# Formation entropy of a silicon vacancy from cut bonds

**Premises and notation.** The vibrational formation entropy of the vacancy is $S_f$; the entropy of choosing its site is counted separately. Nearest neighbours in the diamond structure are joined by bonds. If $\mathbf n$ is the unit vector along a bond and $\mathbf u$ the relative displacement of its two atoms, the bond energy is

$$\phi=\tfrac12 k_r(\mathbf n\cdot\mathbf u)^2+\tfrac12 k_t\left[u^2-(\mathbf n\cdot\mathbf u)^2\right],\qquad k_r>0,\quad k_t\ge 0 .$$

In the Einstein model each atom, of mass $M$, vibrates while all others are held at their sites. Taking out an atom deletes its four bond terms and leaves every other term unchanged. Each remaining term is least at $\mathbf u=0$, so the neighbours keep their sites and the model has no relaxation. The ratio of the stiffnesses is $r=k_t/k_r$, and $k_B$ is Boltzmann's constant.

## 1. Where the missing atom went

**Problem.** A crystal of $N$ atoms forms one vacancy. Express $S_f$ through the entropy $s_0$ of an atom with four bonds and the entropy $s_1$ of an atom with three.

**Solution.** The number of atoms is conserved: the atom that leaves the site is added to the same crystal. The crystal is large and the form of its surface is kept, so the added atom extends the bulk by one atom and contributes $s_0$. Surface terms are then equal before and after, and they cancel.

The missing atom had one bond to each of its four neighbours. Each therefore loses one bond, and no other atom loses any. Apart from the cancelling surface terms, the entropies are

$$S_{\text{before}}=Ns_0,\qquad S_{\text{after}}=\underbrace{(N-5)s_0+4s_1}_{N-1\text{ atoms left}}+\underbrace{s_0}_{\text{added atom}} .$$

Hence

$$S_f=4(s_1-s_0).$$

Omitting the added atom would give $S_f-s_0$ instead, which is the entropy change of a crystal that has lost an atom.

## 2. Why a determinant appears, and why its factor is 2

**Problem.** An atom has the positive definite stiffness matrix $A$, so its energy is $\tfrac12\mathbf u^{T}A\mathbf u$. Find $S_f$ at high temperature from the matrices $A_0$ (four bonds) and $A_1$ (three bonds).

**Solution.** An oscillator of angular frequency $\omega$ has, with $x=\hbar\omega/k_BT$, the partition function $Z=1/[2\sinh(x/2)]$. From $F=-k_BT\ln Z$ and $S=-\partial F/\partial T$,

$$\frac{s}{k_B}=\frac x2\coth\frac x2-\ln\left(2\sinh\frac x2\right).$$

For small $x$ the two parts are

$$\frac x2\coth\frac x2=1+\frac{x^2}{12}+O(x^4),\qquad \ln\left(2\sinh\frac x2\right)=\ln x+\frac{x^2}{24}+O(x^4),$$

so that

$$\frac{s}{k_B}=1-\ln x+\frac{x^2}{24}+O(x^4).$$

The three squared frequencies of the atom are the eigenvalues of $A/M$. Their logarithms add up to the logarithm of a determinant:

$$\sum_{j=1}^{3}\ln\omega_j=\tfrac12\ln\det(A/M).$$

In the difference $s_1-s_0$ the constants, the mass, $\hbar$ and the temperature cancel at leading order:

$$s_1-s_0=-\frac{k_B}{2}\ln\frac{\det A_1}{\det A_0},\qquad S_f=-2k_B\ln\frac{\det A_1}{\det A_0}.$$

The factor 2 is four neighbours times the one half that turns squared frequencies into frequencies.

The vibrational energy behaves differently. There are $3N$ oscillators before and after, each with the classical energy $k_BT$. At this order the vibrations contribute to the formation entropy and not to the formation energy.

## 3. Why the intact site is isotropic

**Problem.** Find $A_0$ for an atom with all four bonds.

**Solution.** With the other atoms held fixed, a bond along $\mathbf n$ contributes

$$B(\mathbf n)=k_r\,\mathbf n\mathbf n^T+k_t(\mathbf 1-\mathbf n\mathbf n^T).$$

The tetrahedral directions are $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$, each divided by $\sqrt3$. In $\sum\mathbf n\mathbf n^T$ every diagonal element is $4\times\tfrac13$. Every off-diagonal element contains two positive and two negative terms of equal size, and vanishes. Thus

$$\sum_{i=1}^4\mathbf n_i\mathbf n_i^T=\tfrac43\mathbf 1,$$

$$A_0=\left[\tfrac43k_r+\left(4-\tfrac43\right)k_t\right]\mathbf 1=K\mathbf 1,\qquad K=\tfrac43(k_r+2k_t).$$

The weight 2 of $k_t$ counts the two directions perpendicular to each bond.

## 4. What one cut bond does

**Problem.** Remove the bond along $\mathbf n_4$. Find the three stiffnesses that remain, and evaluate $S_f$ for purely radial springs.

**Solution.** Subtraction is quicker than adding up the three surviving bonds:

$$A_1=K\mathbf 1-B(\mathbf n_4).$$

The matrix $B(\mathbf n_4)$ has eigenvalue $k_r$ along $\mathbf n_4$ and eigenvalue $k_t$ in the two perpendicular directions. The remaining stiffnesses are therefore

$$K-k_r\ \text{(once)},\qquad K-k_t\ \text{(twice)}.$$

For $k_t=0$ one has $K=\tfrac43k_r$, and the axial stiffness becomes $\tfrac13k_r=K/4$. The surviving bonds confirm this: each makes an angle with the axis whose squared cosine is $1/9$, and three of them give $3\times k_r/9=k_r/3$.

One squared frequency per neighbour thus falls to a quarter, while the other two keep their value. The determinant ratio is $1/4$, and

$$S_f=-2k_B\ln\tfrac14=4k_B\ln2 ,$$

which is 2.77 $k_B$.

## 5. What transverse stiffness changes

**Problem.** Give $S_f$ for any $k_t\ge0$, and find its largest and smallest values.

**Solution.** The eigenvalues from comment 4, inserted in the determinant formula of comment 2, give

$$\boxed{S_f=-2k_B\ln\left[\left(1-\frac{k_r}{K}\right)\left(1-\frac{k_t}{K}\right)^2\right]}$$

Let $P$ be the quantity in square brackets. In terms of $r$,

$$1-\frac{k_r}{K}=\frac{1+8r}{4(1+2r)},\qquad 1-\frac{k_t}{K}=\frac{4+5r}{4(1+2r)},$$

$$P(r)=\frac{(1+8r)(4+5r)^2}{64(1+2r)^3}.$$

Its logarithmic derivative is

$$\frac{d\ln P}{dr}=\frac{8}{1+8r}+\frac{10}{4+5r}-\frac{6}{1+2r}=\frac{18(1-r)}{(1+8r)(4+5r)(1+2r)} .$$

So $P$ rises from $1/4$ at $r=0$ to $(3/4)^3$ at $r=1$, then falls towards $25/64$, which is still above $1/4$. Therefore

$$6k_B\ln\tfrac43\le S_f\le4k_B\ln2 .$$

The lower bound is 1.73 $k_B$, reached when the bond is equally stiff in all directions. The upper bound belongs to purely radial springs.

Transverse stiffness acts in two opposing ways. It makes the cut bond cost stiffness in two further directions, which raises $S_f$. It also supports the neighbour along the broken axis through the three surviving bonds, which lowers $S_f$. The bounds show that the second effect prevails for every $k_t>0$ when the comparison is with $k_t=0$.

The plot below shows the high-temperature $S_f/k_B$ against $r$, together with the parts from motion along the cut bond and perpendicular to it, each summed over the four neighbours. The axial part falls with $r$ while the perpendicular part grows. Their sum drops from the radial value to its minimum at $r=1$ and then rises only slowly.

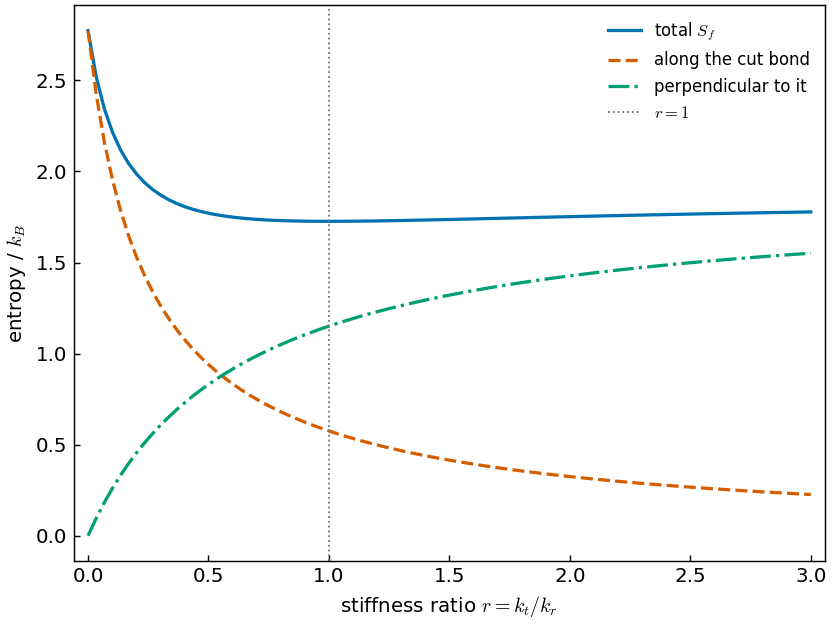

## 6. At fixed $\omega_0$ the first quantum correction does not depend on $r$

**Problem.** Find the leading temperature dependence of $S_f$, and relate its frequency scale to a Debye temperature $\theta_D$.

**Solution.** Let $\omega_0=\sqrt{K/M}$ and $x_0=\hbar\omega_0/k_BT$. The term $x^2/24$ of comment 2 requires the sum of squared frequencies, which is a trace. One cut bond lowers the trace of the stiffness matrix by

$$k_r+2k_t=\tfrac34K .$$

For one neighbour $\sum x_j^2$ falls by $\tfrac34x_0^2$, whatever the ratio $r$. Four neighbours give

$$\frac{S_f}{k_B}=-2\ln P-\frac{x_0^2}{8}+O(x_0^4).$$

The scale $\omega_0$ can be tied to the spectrum of the whole crystal. In the coupled crystal with the same springs, the diagonal blocks of the dynamical matrix are $(K/M)\mathbf 1$. The mean squared frequency is the trace divided by the number of modes, so it equals $K/M=\omega_0^2$.

Now assume that this mean is that of a Debye spectrum with cutoff $\omega_D=k_B\theta_D/\hbar$. Then

$$\omega_0^2=\frac{3}{\omega_D^3}\int_0^{\omega_D}\omega^4\,d\omega=\tfrac35\omega_D^2,\qquad x_0^2=\frac35\left(\frac{\theta_D}{T}\right)^2 .$$

## 7. The silicon vacancy

**Problem.** Apply the model to a silicon crystal at 1600 K with an assumed ratio $k_t/k_r$ = 0.3. Find $S_f$ and the factor by which it multiplies the equilibrium vacancy fraction.

**Solution.** The ratio gives $K/k_r$ = 2.13. The stiffnesses of a neighbour, relative to those of an intact site, are:

| Direction of motion | Number | Relative stiffness | Contribution to $S_f/k_B$ |
|---|---|---|---|
| along the cut bond | 1 | 0.531 | 1.27 |
| perpendicular to it | 2 | 0.859 | 0.606 |

The last column sums over all four neighbours. Together the contributions give the high-temperature result

$S_f$ = 1.87 $k_B$.

This lies below the radial value of 2.77 $k_B$. The perpendicular motions add entropy, but the axial contribution has dropped by more than they add.

For the quantum correction, the compiled Debye temperature of silicon is 645 K (Råsander 2015, measurement temperature not stated). With the Debye assumption of comment 6, $x_0$ = 0.312, and the correction lowers $S_f$ by 0.0122 $k_B$. That is less than one hundredth of $S_f$. The corrected entropy is 1.86 $k_B$, and it lowers the free energy of formation by $TS_f$ = 0.256 eV.

For the vacancy fraction, let $n$ vacancies be so dilute that each has the same formation energy $E_f$ and entropy $S_f$, at zero pressure. With $N$ atoms conserved there are $N+n$ sites, and the number of arrangements is $W=(N+n)!/(N!\,n!)$. Stirling's formula for large $N$ and $n$ gives

$$\frac{\partial\ln W}{\partial n}=\ln\frac{N+n}{n}.$$

Setting the derivative of $n(E_f-TS_f)-k_BT\ln W$ to zero yields

$$\frac{n}{N+n}=e^{S_f/k_B}\,e^{-E_f/k_BT}.$$

At high temperature the entropy factor is $e^{S_f/k_B}=P^{-2}$. It equals 16 for radial springs and 6.50 for the assumed ratio. At equal $E_f$ the radial model therefore gives a vacancy fraction larger by a factor of 2.46. The correction $-x_0^2/8$ is the same in both models at equal $\omega_0$ and leaves this factor unchanged.